## Response of the mean etch rate in an oxide–nitride stack

Let a flat etch front move downward through alternating layers of silicon oxide and silicon nitride. The layer thicknesses are $d_o$ and $d_n$, and the vertical local rates are $R_o$ and $R_n$, all positive. Four premises define the model:

- The interfaces are sharp, so the rate switches at each interface without a transition.
- Each local rate is constant within its layer.
- The local rates are the same in every pair, whatever the depth.
- A change made to one parameter leaves the others as they were, unless a second change is stated.

The front needs a time $d_o/R_o$ for the oxide and $d_n/R_n$ for the nitride. The time per pair is therefore

$$T=\frac{d_o}{R_o}+\frac{d_n}{R_n},$$

and the mean rate, defined as depth divided by time, is

$$\bar R=\frac{d_o+d_n}{d_o/R_o+d_n/R_n}.$$

For $N$ whole pairs both depth and time are multiplied by $N$, so $\bar R$ is also the mean rate through the whole stack.

### The question

A model of a cold HF-bearing plasma etch has assumed local rates of 600 nm/min in oxide and 700 nm/min in nitride. The oxide layers are 25 nm thick and the nitride layers 28 nm. Starting from this state each time, how does $\bar R$ respond to the following changes?

1. The nitride rate rises by 20 %.
2. The oxide rate rises by 20 %.
3. The oxide thickness rises by 20 %.
4. Both thicknesses are doubled.
5. The oxide rate falls by $\Delta=$ 100 nm/min, while the nitride rate rises by $\Delta\,d_o/d_n$.

Predict the sign of each response, and decide which of the first two changes has the larger effect, before computing any new mean rate.

### Reasoning

Two sets of fractions are needed. The thickness fractions are $\varphi_o=d_o/(d_o+d_n)$ and $\varphi_n=1-\varphi_o$. The time fractions are

$$\tau_o=\frac{d_o/R_o}{T},\qquad \tau_n=\frac{d_n/R_n}{T}=1-\tau_o .$$

Since $\tau_oR_o+\tau_nR_n=(d_o+d_n)/T$, the mean rate is the average of the local rates weighted by time:

$$\bar R=\tau_oR_o+\tau_nR_n .$$

It follows that $\bar R$ lies between $R_o$ and $R_n$.

**Changes 1 and 2.** A faster local rate shortens $T$ at fixed depth, so both responses are positive. The saving is larger in the layer that takes more of the time. Here the nitride is thicker, but the oxide takes longer: 2.50 s against 2.40 s. The time fractions are $\tau_o=$ 0.510 and $\tau_n=$ 0.490. The oxide change must therefore have the larger effect, although the oxide is the thinner layer.

**Change 3.** The added depth is etched at $R_o$, which lies below $\bar R$. Adding it lowers the mean, so the response is negative.

**Change 4.** Depth and time both double. Their ratio, and hence $\bar R$, stays the same.

**Change 5.** The thickness-weighted arithmetic mean

$$A=\varphi_oR_o+\varphi_nR_n$$

is unchanged, because $-\varphi_o\Delta+\varphi_n\Delta\,d_o/d_n=0$. What grows is the gap $g=R_n-R_o$. With $R_o=A-\varphi_ng$ and $R_n=A+\varphi_og$,

$$\frac{d}{dg}\left(\frac{1}{\bar R}\right)=\varphi_o\varphi_n\left(\frac{1}{R_o^2}-\frac{1}{R_n^2}\right).$$

This is positive when $R_o<R_n$. The inverse mean rate rises with the gap, so $\bar R$ falls even though $A$ does not.

### Calculation

The initial state has $T=$ 4.90 s and $\bar R=$ 649.0 nm/min.

For a fractional rise $p$ of the local rate in layer $i$, the time in that layer is divided by $1+p$. The new time per pair is $T[1-\tau_i+\tau_i/(1+p)]$, and the depth is unchanged. Hence

$$\frac{\Delta\bar R}{\bar R}=\frac{1}{1-\tau_i+\tau_i/(1+p)}-1=\frac{\tau_i\,p}{1+(1-\tau_i)p}.$$

For small $p$ this becomes $\tau_i\,p$: the time fraction is the logarithmic sensitivity of the mean rate to the local rate. For finite positive $p$ the denominator exceeds 1, so the response is smaller than $\tau_i\,p$. The nitride change gives a rise of 8.89 %, and the oxide change gives 9.29 %.

For a fractional rise $p$ of the oxide thickness, the depth is multiplied by $1+\varphi_op$ and the time by $1+\tau_op$. Therefore

$$\frac{\Delta\bar R}{\bar R}=\frac{(\varphi_o-\tau_o)\,p}{1+\tau_op},\qquad
\varphi_o-\tau_o=\frac{\varphi_o\varphi_n(R_o-R_n)}{\varphi_oR_n+\varphi_nR_o}.$$

The sign is that of $R_o-R_n$, in agreement with the reasoning. The mean rate falls by 0.70 %, while the time per pair rises by 10.2 %. Most of the added time comes from the added depth, and the remainder from the lower mean rate.

In change 5 the new local rates are 500.0 nm/min in oxide and 789.3 nm/min in nitride. Putting them into the formula for $\bar R$ gives a fall of 4.46 %.

| Change | Time per pair (s) | Mean rate (nm/min) | Response of mean rate (%) |
|---|---:|---:|---:|
| Initial state | 4.90 | 649.0 | – |
| 1. Faster nitride etch | 4.50 | 706.7 | +8.89 |
| 2. Faster oxide etch | 4.48 | 709.3 | +9.29 |
| 3. Thicker oxide | 5.40 | 644.4 | −0.70 |
| 4. Both thicknesses doubled | 9.80 | 649.0 | 0 |
| 5. Wider rate gap, fixed $A$ | 5.13 | 620.1 | −4.46 |

### Two bounds on the response

The difference between the arithmetic mean and the mean etch rate follows from $\bar R=R_oR_n/(\varphi_oR_n+\varphi_nR_o)$:

$$A-\bar R=\frac{\varphi_o\varphi_n(R_n-R_o)^2}{\varphi_oR_n+\varphi_nR_o}\ge 0 .$$

Equality requires equal local rates when both layers have nonzero thickness. In the initial state the difference is 3.85 nm/min; after change 5 it is 32.8 nm/min. At fixed $A$, the highest mean rate is thus reached by closing the gap, and it equals $A=$ 652.8 nm/min.

The second bound concerns change 1 carried to its limit. As $R_n\to\infty$ the nitride time vanishes, but the oxide time remains, and

$$\bar R\to\frac{R_o}{\varphi_o}.$$

For this stack the limit is 1272 nm/min. However fast the nitride etch becomes, the mean rate cannot rise by more than 96 % above its initial value while the oxide rate and both thicknesses stay fixed.

The mean rate $\bar R$ and the arithmetic mean $A$ are compared here as the nitride rate varies, with the oxide rate held at 600 nm/min and the layer thicknesses at 25 nm of oxide and 28 nm of nitride. The two curves touch where the local rates are equal. Beyond that point $A$ keeps rising in a straight line, while $\bar R$ bends over towards its limit $R_o/\varphi_o$.

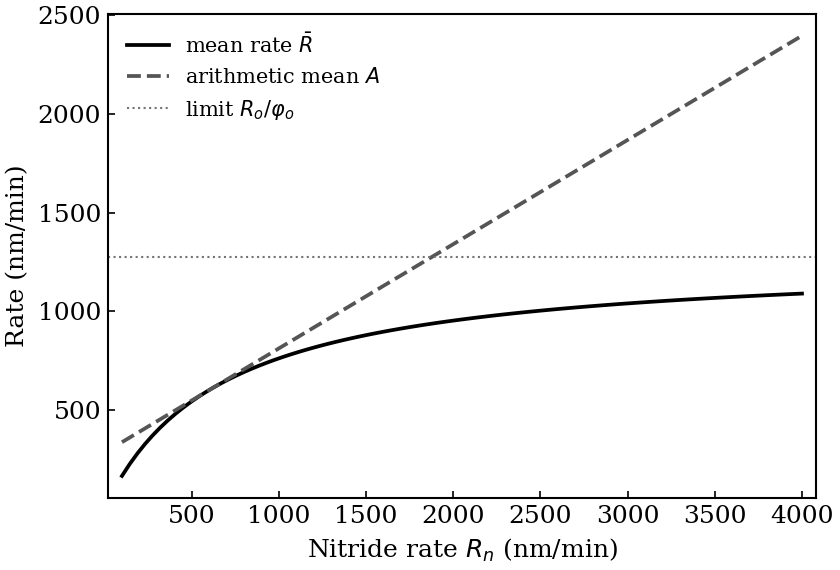

